# Undamped pull-in time of a parallel-plate actuator: margin comments

An undamped parallel-plate actuator with natural angular frequency $\omega_0$, stepped from rest to $r$ times its dynamic pull-in voltage $V_d$, closes its whole gap in the time

$$t_c=\frac{2}{\omega_0 r}\,K\!\left(\frac1r\right),\qquad r>1,$$

where $K$ is the complete elliptic integral of the first kind and its argument is the modulus. The result holds under the four premises of comment 1.

### 1. Beside "a parallel-plate actuator": the premises

1. A rigid plate of area $A$ moves along its normal toward a fixed parallel electrode. Its displacement $x$ is counted from the rest position at zero voltage and is positive toward the electrode. The remaining gap is $g-x$, and the kinetic energy is $m\dot x^2/2$ with a constant effective mass $m$.
2. The suspension exerts the force $-kx$ over the whole travel. There is no damping, and no force acts besides this one and the electrostatic one.
3. The field is quasi-static and uniform between the electrodes, with no fringing part. The capacitance is $C(x)=\varepsilon A/(g-x)$, where $\varepsilon$ is the permittivity of the gap in SI units.
4. An ideal source holds the voltage at zero for $t<0$ and at a constant $V>0$ for $t\ge 0$. Before the step the plate is at rest at $x=0$.

The closing time $t_c$ is defined as the limit of the elapsed time as $x$ tends to $g$. The frequency $\omega_0=\sqrt{k/m}$ is that of the unbiased plate, in radians per unit time.

### 2. Beside "the electrostatic force": the source belongs in the energy balance

At fixed voltage the field energy $\tfrac12CV^2$ rises as the gap narrows, so the sign of the force has to be found from a balance that includes the source. A displacement $dx$ changes the capacitance by $dC$ and draws the charge $V\,dC$ from the source, which thereby does the work $V^2dC$. The field energy takes up $\tfrac12V^2dC$. The other half is the work $F_e\,dx$ done on the plate, so

$$F_e=\frac{V^2}{2}\frac{dC}{dx}=\frac{\varepsilon AV^2}{2(g-x)^2}.$$

This force is positive, that is, directed toward the electrode. Newton's second law gives

$$m\ddot x+kx=\frac{\varepsilon AV^2}{2(g-x)^2}.\tag{1}$$

At the instant of the step the force jumps by a finite amount. A finite force delivers no impulse in zero time, so position and velocity are continuous, and the initial conditions for (1) are $x(0)=0$ and $\dot x(0)=0$.

### 3. Beside "in reduced variables": one parameter is left

Put $u=x/g$ and $\tau=\omega_0t$, and let a prime denote $d/d\tau$. Then $m\ddot x=kg\,u''$, and division of (1) by $kg$ gives

$$u''+u=\frac{\lambda}{(1-u)^2},\qquad \lambda=\frac{\varepsilon AV^2}{2kg^3},\tag{2}$$

with $u(0)=u'(0)=0$. The initial conditions contain no parameter, and the end of the travel lies at $u=1$ for every actuator. The reduced closing time $\omega_0t_c$ is therefore a function of $\lambda$ alone.

### 4. Beside "integrating once": the constant carries the initial state

Multiply (2) by $u'$. Each term becomes a derivative with respect to $\tau$:

$$\frac{d}{d\tau}\left(\frac{u'^2}{2}+\frac{u^2}{2}\right)=\frac{d}{d\tau}\,\frac{\lambda}{1-u}.$$

This step uses the absence of damping and the constancy of $\lambda$ after the step. Integration from the state of rest at $u=0$ gives

$$\frac{u'^2}{2}+\frac{u^2}{2}=\lambda\left(\frac{1}{1-u}-1\right)=\frac{\lambda u}{1-u}.\tag{3}$$

In units of $kg^2$, the left side is the kinetic energy plus the spring energy. The right side is $\tfrac12V^2[C(x)-C(0)]$, the work of the electrostatic force since the start. Solving for the squared speed and taking out the common factor gives

$$u'^2=\frac{u}{1-u}\,\bigl[\,2\lambda-u(1-u)\,\bigr].\tag{4}$$

### 5. Beside "the dynamic threshold": why it lies at half the gap

For $0<u<1$ the factor in front of the bracket in (4) is positive, so the plate can come to rest just where the bracket vanishes. The product $u(1-u)$ has its maximum $\tfrac14$ at $u=\tfrac12$. The bracket is therefore positive along the whole path if and only if $\lambda>\tfrac18$. The voltage at which $\lambda=\tfrac18$ defines the dynamic pull-in voltage:

$$V_d=\sqrt{\frac{kg^3}{4\varepsilon A}}.\tag{5}$$

With $r=V/V_d$ we have $\lambda=r^2/8$, and (4) becomes

$$u'^2=\frac{u\,[\,r^2-4u(1-u)\,]}{4(1-u)}=\frac{u\,[\,r^2-1+(1-2u)^2\,]}{4(1-u)}.\tag{6}$$

There are three cases.

**Below threshold, $r<1$.** The bracket first vanishes at $u_-=\tfrac12\bigl(1-\sqrt{1-r^2}\bigr)$, which is less than $\tfrac12$. Inserting $r^2=4u_-(1-u_-)$ in (2) gives the acceleration there:

$$u''=\frac{u_-(2u_--1)}{2(1-u_-)}<0.$$

The plate turns back at $u_-$, and the gap stays open.

**At threshold, $r=1$.** For $0<u<\tfrac12$, equation (6) gives $u'=(\tfrac12-u)\sqrt{u/(1-u)}$, which is positive and smaller than $\tfrac12-u$. The distance to the midpoint thus shrinks no faster than $\tfrac12e^{-\tau}$. The plate approaches the midpoint without reaching it in a finite time.

**Above threshold, $r>1$.** The bracket is at least $r^2-1$, so the speed has no zero in $0<u<1$. The closing time refers to this case.

### 6. Beside "pull-in voltage": the dynamic and the static one differ

An equilibrium of (2) satisfies $u(1-u)^2=\lambda$. The derivative of the left side is $(1-u)(1-3u)$, so its maximum in the gap is $\tfrac{4}{27}$, at $u=\tfrac13$. For larger $\lambda$ there is no equilibrium. This defines the static pull-in voltage $V_s$:

$$V_s=\sqrt{\frac{8kg^3}{27\varepsilon A}},\qquad \frac{V_d}{V_s}=\sqrt{\frac{27}{32}}.\tag{7}$$

Stability follows from the slope of the net reduced force $-u+\lambda/(1-u)^2$. At an equilibrium this slope is

$$-1+\frac{2\lambda}{(1-u)^3}=\frac{3u-1}{1-u},\tag{8}$$

so equilibria with $u<\tfrac13$ are stable and those with $u>\tfrac13$ are unstable.

For $V_d<V<V_s$ a stable equilibrium exists, yet by comment 5 the stepped plate closes the gap. It reaches the stable position with kinetic energy and passes the unstable one with speed to spare. At $V=V_d$ the unstable equilibrium is the point $u=\tfrac12$, which the plate approaches with vanishing speed. The ratio $r$ in the closing time is measured against $V_d$; a drive stated as a multiple of $V_s$ is converted by $r=\sqrt{32/27}\;V/V_s$.

### 7. Beside "separating the variables": the root and the two end points

The constant function $u=0$ satisfies (6), but it does not satisfy (2). It was introduced by the multiplication with $u'$ in comment 4. The equation of motion gives $u''(0)=r^2/8>0$, so the plate starts as $u=r^2\tau^2/16$ to leading order in $\tau$, with positive velocity.

For $r>1$ the velocity is continuous and has no further zero, so it keeps its sign. We therefore take the positive root of (6). The function $u(\tau)$ is strictly increasing and can be inverted, with $d\tau=du/u'$:

$$\omega_0t_c=\int_0^1 2\sqrt{\frac{1-u}{u}}\;\frac{du}{\sqrt{r^2-4u(1-u)}}.\tag{9}$$

Near $u=0$ the integrand behaves as $2/(r\sqrt u)$, which is integrable. Near $u=1$ it tends to zero as $2\sqrt{1-u}/r$. Between the ends the second square root is at least $\sqrt{r^2-1}$. The integral converges, so the gap closes in a finite time for every $r>1$.

### 8. Beside "by a suitable substitution": which one, and why

The combination $4u(1-u)$ is unchanged by the reflection $u\to1-u$ about the midpoint, and it runs from 0 to 1 and back to 0. It can therefore be written as the squared sine of an angle that runs from 0 to $\pi$. Put

$$u=\sin^2\frac{\varphi}{2}=\frac{1-\cos\varphi}{2},\qquad 0\le\varphi\le\pi.\tag{10}$$

This map is one-to-one. The start is $\varphi=0$, the midpoint is $\varphi=\pi/2$, and closure is $\varphi=\pi$. The three ingredients of (9) become

$$du=\tfrac12\sin\varphi\,d\varphi,\qquad 4u(1-u)=\sin^2\varphi,\qquad \sqrt{\frac{1-u}{u}}=\cot\frac{\varphi}{2}.$$

The last relation needs no absolute value, because the sine and the cosine of $\varphi/2$ are both non-negative on this interval. The double-angle formulas give $\cot(\varphi/2)\sin\varphi=2\cos^2(\varphi/2)=1+\cos\varphi$, and so

$$d\tau=\frac{1+\cos\varphi}{\sqrt{r^2-\sin^2\varphi}}\;d\varphi.\tag{11}$$

The zero of $du/d\varphi$ at the start has cancelled the singularity of (9). For $r>1$ the new integrand is smooth on the closed interval.

### 9. Beside "which is an elliptic integral": one term cancels and the other doubles

We define the incomplete and the complete elliptic integral of the first kind, for a modulus $0\le\kappa<1$, by

$$F(\phi,\kappa)=\int_0^{\phi}\frac{d\varphi}{\sqrt{1-\kappa^2\sin^2\varphi}},\qquad K(\kappa)=F\!\left(\frac{\pi}{2},\kappa\right).\tag{12}$$

Integrate (11) from 0 to $\pi$ and split the numerator into its two terms. Under $\varphi\to\pi-\varphi$ the denominator is unchanged and $\cos\varphi$ changes sign. The term with $\cos\varphi$ therefore integrates to zero, and the term with 1 gives twice its integral over the first half of the interval:

$$\omega_0t_c=2\int_0^{\pi/2}\frac{d\varphi}{\sqrt{r^2-\sin^2\varphi}}.\tag{13}$$

Taking $r$ out of the square root leaves the integral (12) with $\kappa=1/r$:

$$\boxed{\,t_c=\frac{2}{\omega_0 r}\,K\!\left(\frac1r\right),\qquad r>1.\,}\tag{14}$$

No term of (1) has been dropped or expanded on the way to (14). If $K$ is written as a function of the parameter $\kappa^2$ instead of the modulus, the argument to be inserted is $1/r^2$.

The integrand of (13) decreases with $r$ at every angle. The closing time of a given actuator is thus a strictly decreasing function of the voltage.

### 10. Beside "the full gap": the time to any point on the way

The term that cancelled in comment 9 has an elementary antiderivative:

$$\frac{d}{d\varphi}\arcsin\frac{\sin\varphi}{r}=\frac{\cos\varphi}{\sqrt{r^2-\sin^2\varphi}}.$$

Since $0\le\sin\varphi/r<1$, the principal branch of the arcsine serves along the whole path. Integrating (11) up to the angle $\phi$ that belongs to a given position $u$ yields

$$\omega_0t(u)=\frac1r\,F\!\left(\phi,\frac1r\right)+\arcsin\frac{\sin\phi}{r},\qquad \phi=\arccos(1-2u).\tag{15}$$

The angle has to be taken from the cosine, because $\sin\phi$ has the same value at $u$ and at $1-u$. Beyond the midpoint $\phi$ exceeds $\pi/2$, and the reflection used above gives $[F(\phi,\kappa)+F(\pi-\phi,\kappa)]/2=K(\kappa)$. At $\phi=\pi$, equation (15) returns (14).

Setting $\phi=\pi/2$ gives the time $t_1$ for the first half of the gap, and subtraction from (14) gives the time $t_2$ for the second half:

$$\omega_0t_{1,2}=\frac1r\,K\!\left(\frac1r\right)\pm\arcsin\frac1r,\tag{16}$$

with the upper sign for $t_1$. The first half takes longer for every $r>1$. The cosine term adds to the first half what it removes from the second.

### 11. Beside "just above threshold": where the 8 comes from

Setting $r=1$ in (13) gives a divergent integral, so the divergent part has to be separated before the limit is taken. Put $\sigma=\sqrt{r^2-1}$ and $\psi=\pi/2-\varphi$. Then $r^2-\sin^2\varphi=\sigma^2+\sin^2\psi$. Writing the numerator as $1=\cos\psi+(1-\cos\psi)$ splits (13) into $\omega_0t_c=J_1+J_2$, with

$$J_1=2\int_0^{\pi/2}\frac{\cos\psi\,d\psi}{\sqrt{\sigma^2+\sin^2\psi}},\qquad J_2=2\int_0^{\pi/2}\frac{(1-\cos\psi)\,d\psi}{\sqrt{\sigma^2+\sin^2\psi}}.$$

The first integral is elementary in the variable $y=\sin\psi$. With $\sqrt{1+\sigma^2}=r$ and $\sigma^2=(r-1)(r+1)$,

$$J_1=2\int_0^1\frac{dy}{\sqrt{\sigma^2+y^2}}=2\ln\frac{1+r}{\sigma}=\ln\frac{r+1}{r-1}.$$

As $\sigma$ decreases to zero, the integrand of $J_2$ increases toward $(1-\cos\psi)/\sin\psi=\tan(\psi/2)$, which is bounded on the interval. By the monotone convergence theorem the limit may be taken under the integral sign:

$$J_2\to2\int_0^{\pi/2}\tan\frac{\psi}{2}\,d\psi=-4\ln\cos\frac{\pi}{4}=\ln4.$$

Because $J_2$ approaches this value from below, $\omega_0t_c<\ln[4(r+1)/(r-1)]$ for every $r>1$. In the limit, $r+1$ tends to 2, and

$$t_c=\frac{1}{\omega_0}\left[\ln\frac{8}{r-1}+o(1)\right]\qquad(r\to1^+),\tag{17}$$

where $o(1)$ denotes a term that tends to zero. The 8 is the product of a factor 2 from $J_1$ and a factor 4 from $J_2$. In this limit each tenfold reduction of the excess $r-1$ adds $(\ln10)/\omega_0$ to the closing time.

### 12. Beside the logarithm: why its coefficient is $1/\omega_0$

The divergence arises at $\psi=0$, which is the midpoint of the gap. Put $w=u-\tfrac12$. For small $w$ the factor $u/(1-u)$ in (6) tends to 1, and to leading order

$$w'^2=\frac{\sigma^2}{4}+w^2.$$

The increasing solution is $w=\tfrac12\sigma\sinh(\tau-\tau_m)$, where $\tau_m$ is the reduced time at which the midpoint is passed. It obeys $w''=w$, in agreement with (8), whose value at $u=\tfrac12$ is 1. At threshold the net stiffness at the unstable equilibrium is therefore $-k$, and a departure from it grows at the rate $\omega_0$.

The passage from $-w_0$ to $w_0$, for a small fixed $w_0$, takes the reduced time $2\operatorname{arsinh}(2w_0/\sigma)$. As $r\to1^+$ this is $\ln[1/(r-1)]$ plus a bounded term. The slow passage through the midpoint thus supplies the whole divergence of (17), while the constant $\ln8$ requires the integral over the entire path.

### 13. Beside "at high voltage": the spring drops out

For $r>1$ the binomial series of the integrand in (12), with $\kappa=1/r$, converges uniformly in the angle and may be integrated term by term. The series and Wallis's integral contain the same coefficients $a_n$:

$$\frac{1}{\sqrt{1-\kappa^2\sin^2\varphi}}=\sum_{n=0}^{\infty}a_n\kappa^{2n}\sin^{2n}\varphi,\qquad \int_0^{\pi/2}\sin^{2n}\varphi\,d\varphi=\frac{\pi}{2}a_n,$$

where $a_n=\binom{2n}{n}/4^n$. Hence

$$t_c=\frac{\pi}{\omega_0r}\sum_{n=0}^{\infty}\frac{a_n^2}{r^{2n}}=\frac{\pi}{\omega_0r}\left(1+\frac{1}{4r^2}+\frac{9}{64r^4}+R\right).\tag{18}$$

The ratio $a_{n+1}/a_n=(2n+1)/(2n+2)$ is less than 1, so the remainder $R$ is bounded by a geometric series that starts with $a_3^2/r^6$. With $a_3=\tfrac{5}{16}$,

$$0<R<\frac{25}{256\,r^4(r^2-1)}.\tag{19}$$

By (5), the stiffness cancels from the factor in front of the series:

$$t_f=\frac{\pi}{\omega_0r}=\frac{\pi}{V}\sqrt{\frac{mg^3}{4\varepsilon A}}.\tag{20}$$

This is the closing time of a free plate. Indeed, omitting the spring energy from (3) removes $\sin^2\varphi$ from (11), and the integral of $(1+\cos\varphi)/r$ from 0 to $\pi$ is $\pi/r$.

All terms of (18) are positive, so $t_c>t_f$, and the ratio $t_c/t_f$ tends to 1 as $r$ grows. At fixed $V$, $m$, $g$ and $\varepsilon A$, the quantity $1/r^2$ is proportional to $k$. A stiffer spring therefore lengthens the closing time, until the threshold is reached and the time diverges.

### 14. Beside "contact": the speed diverges, the time does not

By (6) the speed grows as $r/(2\sqrt{1-u})$ when $u\to1$. Suppose that a stop, which does not disturb the field, ends the travel at $u_s=1-\delta$ with $0<\delta\le\tfrac12$. The motion before the stop is unchanged, so the arrival time $t_s$ is (15) evaluated at $u_s$. The arrival speed is finite:

$$v_s=\omega_0g\sqrt{\frac{(1-\delta)\,[\,r^2-4\delta(1-\delta)\,]}{4\delta}}.\tag{21}$$

The time saved by the stop is the part of (9) beyond $u_s$. In the variable $y=1-u$ it reads

$$\omega_0(t_c-t_s)=\int_0^{\delta}\frac{2\sqrt y\;dy}{\sqrt{(1-y)\,[\,r^2-4y(1-y)\,]}}.$$

Both factors under the root in the denominator decrease on $0\le y\le\tfrac12$. Replacing the denominator by its values at the two ends of the interval gives

$$\frac{4\,\delta^{3/2}}{3r}<\omega_0(t_c-t_s)<\frac{4\,\delta^{3/2}}{3\sqrt{(1-\delta)\,[\,r^2-4\delta(1-\delta)\,]}}.\tag{22}$$

The difference between the full-gap time and the arrival time at a stop thus vanishes as $\delta^{3/2}$.

### 15. Beside "for example": a gold bridge switch at twice the dynamic threshold

**The model.** The bridge consists of a central plate, taken as rigid, between two equal gold arms. All dimensions are assumed. The plate is a square of side 100 µm and thickness $h_p=$ 4 µm. Each arm has length $l=$ 100 µm, width $b=$ 10 µm and thickness $h=$ 2 µm. The electrode lies under the plate alone, across a vacuum gap $g=$ 1 µm, so $\varepsilon=\varepsilon_0$. The density is an assumed round value, $\rho=$ 19000 kg/m³.

Each arm is taken to be an Euler–Bernoulli beam without axial force, cut from a single crystal with its length along a cube axis of the lattice. It is clamped at the anchor and has zero slope at the plate. The results below belong to this model.

**Modulus.** The compiled room-temperature elastic constants of gold, as listed by Blaschke, are $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa. Under uniaxial stress along a cube axis, the transverse stress $C_{12}e_\parallel+(C_{11}+C_{12})e_\perp$ vanishes, where $e_\parallel$ and $e_\perp$ are the axial and transverse strains. Eliminating $e_\perp$ from the axial stress $C_{11}e_\parallel+2C_{12}e_\perp$ gives Young's modulus,

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},$$

which is 43.0 GPa.

**Stiffness and mass.** A beam loaded at its ends bends into a cubic. With $z$ the distance from the anchor divided by $l$, the cubic that meets the end conditions is $x\,f(z)$, where $f=3z^2-2z^3$. We assume that the arms keep this shape during the motion. The two integrals needed are

$$\int_0^1\left(\frac{d^2f}{dz^2}\right)^2dz=12,\qquad \int_0^1f^2\,dz=\frac{13}{35}.$$

With the second moment of area $I=bh^3/12$, each arm stores the bending energy $6EIx^2/l^3$ and carries the kinetic energy $\tfrac12\cdot\tfrac{13}{35}\rho bhl\,\dot x^2$. For the plate and both arms together,

$$k=\frac{2Ebh^3}{l^3},\qquad m=\rho\left(Ah_p+\frac{26}{35}\,bhl\right).$$

These give $k=$ 6.88 N/m and $m=$ 7.88 × 10⁻¹⁰ kg. Hence $\omega_0=$ 9.34 × 10⁴ s⁻¹, or a natural frequency of 14.9 kHz.

**Drive.** Equations (5) and (7) give $V_d=$ 4.41 V and $V_s=$ 4.80 V. At $r=$ 2 the step has the height $V=$ 8.81 V. It exceeds $V_s$, so the plate has no equilibrium anywhere in the gap.

**Closing time.** The modulus is $\tfrac12$ and the factor $2/r$ is 1. Equation (14) reduces to $\omega_0t_c=K(\tfrac12)=$ 1.6858, and the bridge closes the full gap in

$t_c=$ **18.05 µs**.

By (16), with $\arcsin\tfrac12=\pi/6$, the first half of the gap takes 14.63 µs and the second half 3.42 µs.

**The limiting forms at this drive.** The free-plate time (20) is 16.82 µs, which is 6.8 % below $t_c$. The three terms written out in (18) give 18.02 µs, and (19) limits the missing part to 0.034 µs. The threshold form (17), taken without its $o(1)$ term, gives 22.27 µs, which is 23 % above $t_c$.

Over what range of drives does each limiting form serve? The plot compares them with the exact closing time (14) of this bridge, at fixed $\omega_0=$ 9.34 × 10⁴ s⁻¹, against the excess $r-1$ on a logarithmic axis, with the drive $r=$ 2 marked. Close to threshold the exact curve follows the straight line of (17), whereas the free-plate time and the three terms of (18) stay finite there and approach it from below only as the drive grows, the series much sooner.

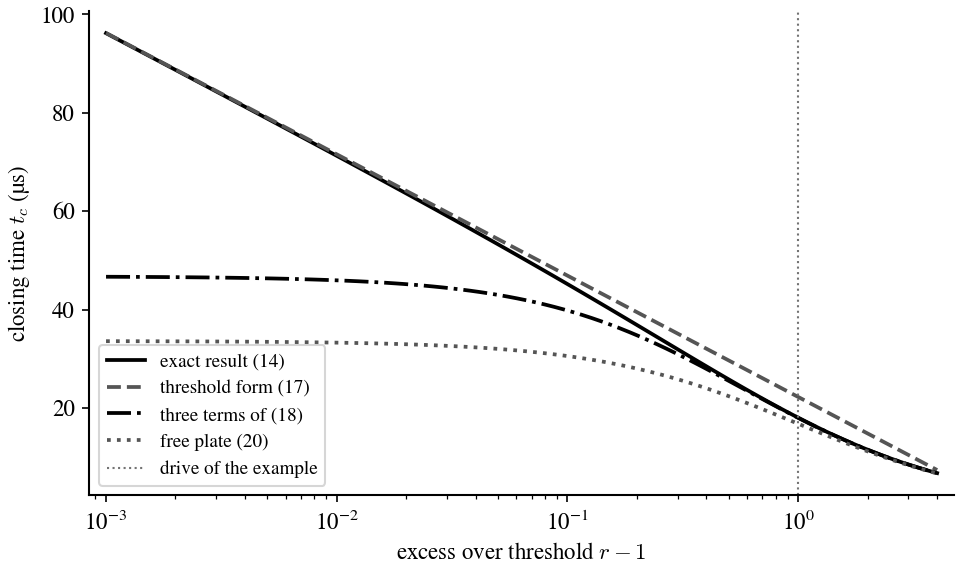

**Arrival at a contact.** Let an assumed contact stop leave a residual gap of 0.2 µm, so that $\delta=$ 0.20. Equation (15) gives the arrival time $t_s=$ 17.33 µs, and (21) gives the arrival speed $v_s=$ 0.171 m/s. The stop shortens the travel by 20 % and the time by 4.0 %. The time saved, 0.721 µs, lies between the bounds of 0.638 µs and 0.779 µs set by (22).